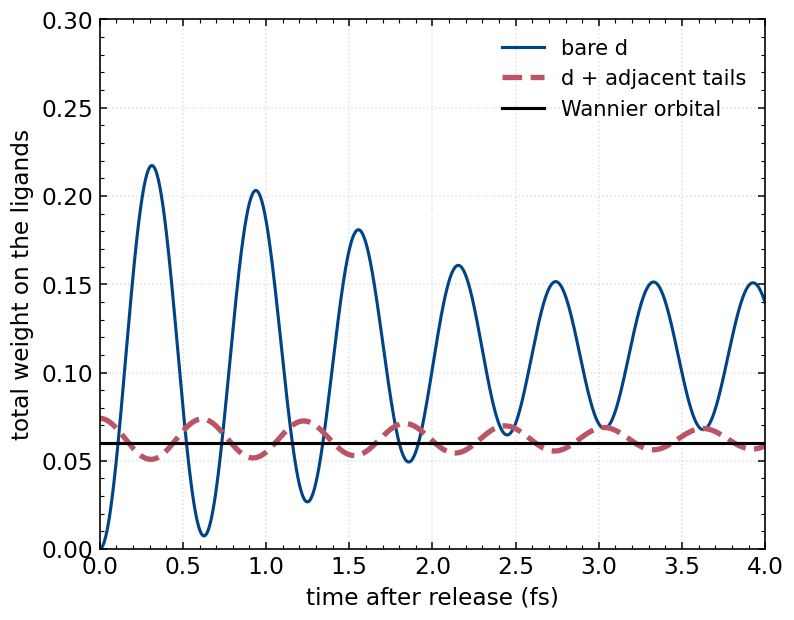

Place one electron on a model chain of alternating metal d and ligand p orbitals, with the d level 0.20 hartree above the ligand level and neighbours coupled by 0.04 hartree. Release it and follow its total weight on the ligands.

Start with the blue curve. The electron begins purely on one d orbital, yet weight surges onto the ligands and back. Such beating needs states from two bands. Read the time between the first two blue maxima and divide it into $h = 4.14$ eV fs: you get between 6 and 7 eV, within the range of separations between the chain's upper and lower bands.

Now give the orbital a small tail on each adjacent ligand (dashed). The swing shrinks to about a tenth, so most of the lower band has gone. Compare the two curves at time zero: one starts at a minimum, the other at a maximum. The tail slightly overcorrects.

The black line belongs to the *Wannier orbital*, built from upper-band states alone. The electron still spreads along the chain, but each band state only turns its phase, and its ligand share stays fixed. The ligand weight at the black line is therefore a permanent part of this "d" orbital: it is what belonging to a single band requires.